# Dropping purity: the Franz–Parisi potential of the mixed 3+4 model

## Premises

Take $N\to\infty$ spins with $\sum_i\sigma_i^2=N$ and a zero-mean Gaussian energy of covariance $\overline{H(\sigma)H(\tau)}=Nf(\sigma\cdot\tau/N)$. Energies are dimensionless, $k_B=1$ and $\beta=1/T$. The assumption examined is **purity**: $f(q)=q^p/2$ with a single integer $p\ge3$.

The potential $V(q)$ is the free-energy cost per spin of holding a copy at overlap $q$ with an equilibrium reference at the same temperature. We assume an annealed average for the reference, taking $T\ge T_K$, where $T_K$ is the zero of the complexity $\Sigma$. We also assume replica symmetry: $n$ replicas of the copy have mutual overlap $r$.

## Where purity enters

Let $Q$ be the overlap matrix of reference and replicas. The coefficient of $n$ in $\frac12[\beta^2\sum_{ab}f(Q_{ab})+\ln\det Q]$ is $-\beta$ times the copy's free energy per spin. Subtracting the liquid value at $q=r=0$ gives

$$\beta V=\frac{\beta^2}{2}f(r)-\beta^2f(q)-\frac12\left[\ln(1-r)+\frac{r-q^2}{1-r}\right],$$

with $r$ fixed by stationarity. Both derivatives vanish at $r=q>0$ when

$$\frac{q}{1-q}=\beta^2f'(q),\quad\text{that is,}\quad T^2=g(q)\equiv\frac{(1-q)f'(q)}{q}.\tag{1}$$

There, with $r$ eliminated, $\beta V''=\lambda(\lambda+b)/(\lambda+2b)$, where $\lambda=-\beta^2qg'/(1-q)$ and $b=q/(1-q)^2$. A root with $g'<0$ is therefore a secondary minimum.

The equilibrium Langevin correlation, with $C(0)=1$, obeys the mode-coupling equation

$$\dot C(t)+TC(t)+\beta\int_0^t f'(C(t-u))\,\dot C(u)\,du=0.$$

A plateau $C\to q$ requires $Tq=\beta f'(q)(1-q)$, which is (1) again. Minimum and plateau thus appear together at $T_d^2=\max g=g(q_d)$.

We identify the minimum with one glassy state, whose free energy exceeds the liquid's by $T\Sigma$. Then

$$\Sigma=\beta V=-\tfrac12\left[\beta^2f(q)+q+\ln(1-q)\right].\tag{2}$$

None of these steps used purity. It enters on setting $g=g_p\equiv\frac p2q^{p-2}(1-q)$, whose maximum gives

$$q_d=q_0\equiv\frac{p-2}{p-1},\qquad T_d^2=\frac{p(p-2)^{p-2}}{2(p-1)^{p-1}}.$$

## First correction

Admix an integer power $s>p$ at fixed $f(1)$:

$$f=\tfrac12\left[(1-x)q^p+xq^s\right],\qquad g=(1-x)g_p+xg_s.$$

To first order in $x$, the condition $g'=0$ gives $\delta q_d=-xg_s'(q_0)/g_p''(q_0)$. Because $g_p'(q_0)=0$, the maximum changes by $x[g_s(q_0)-g_p(q_0)]$. Hence

$$\delta q_d=x\,\frac{s(s-p)}{p(p-1)^2}\,q_0^{s-p},\qquad\frac{\delta T_d}{T_d}=\frac x2\left(\frac sp\,q_0^{s-p}-1\right).$$

By (1), expression (2) is stationary in $q$, so the shift of the overlap drops out:

$$\delta\Sigma=-\tfrac12\beta^2f\left[x(q^{s-p}-1)-2\,\frac{\delta T}{T}\right].$$

At $T_d$ the pure model has $\beta^2f=(p-2)^2/[p(p-1)]$, which fixes the shift of $\Sigma_d=\Sigma(T_d)$. At $T_K$, where its overlap is $q_K$, we require $\delta\Sigma=0$. The results are

$$\delta\Sigma_d=x\,\frac{(p-2)^2(s-p)}{2p^2(p-1)}\,q_0^{s-p},\qquad\frac{\delta T_K}{T_K}=\frac x2\left(q_K^{s-p}-1\right).$$

## Size in the 3+4 model

For $p=3$ and $s=4$,

$$\delta q_d=\frac x6,\qquad\frac{\delta T_d}{T_d}=-\frac x6,\qquad\delta\Sigma_d=\frac{x}{72}.$$

Solving (1) with $\Sigma=0$ gives $q_K$ = 0.645, so $\delta T_K/T_K$ is −0.177 times $x$.

Without expansion, $q_d$ is the positive root of $12xq^2+(6-14x)q-3(1-x)=0$, and the other quantities follow from (1) and (2). For the equal mixture, $x$ = 0.5:

| Quantity | Pure, $p=3$ | First order | Unexpanded |
|---|---|---|---|
| $q_d$ | 0.500 | 0.583 | 0.590 |
| $T_d$ | 0.612 | 0.561 | 0.569 |
| $T_K$ | 0.586 | 0.534 | 0.539 |
| $\Sigma_d$ | 0.0132 | 0.0202 | 0.0249 |

Mixing lowers $T_d$ by 7.0% and $T_K$ by 8.0%, and first order overestimates both drops. The largest relative change among the four is in $\Sigma_d$: it rises by 88%, and the first-order term supplies 60% of that rise.

How far in $x$ do the first-order temperatures hold? The plot shows $T_d$ and $T_K$ against $x$ for $p=3$ and $s=4$, each unexpanded and to first order. Both unexpanded curves bend upward from their tangents at $x=0$, so first order falls short by 1.4% in $T_d$ and 0.90% in $T_K$ at the equal mixture, and by more as the quartic term takes over.

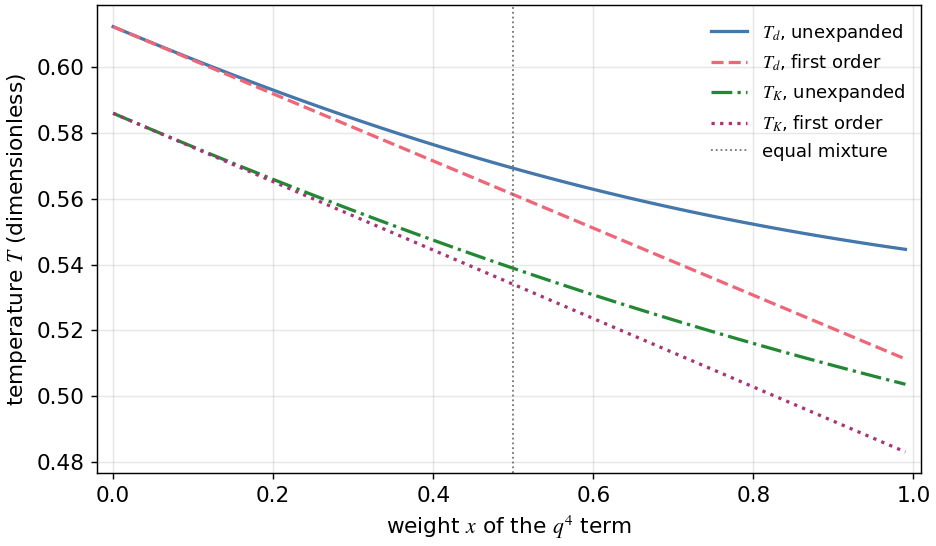

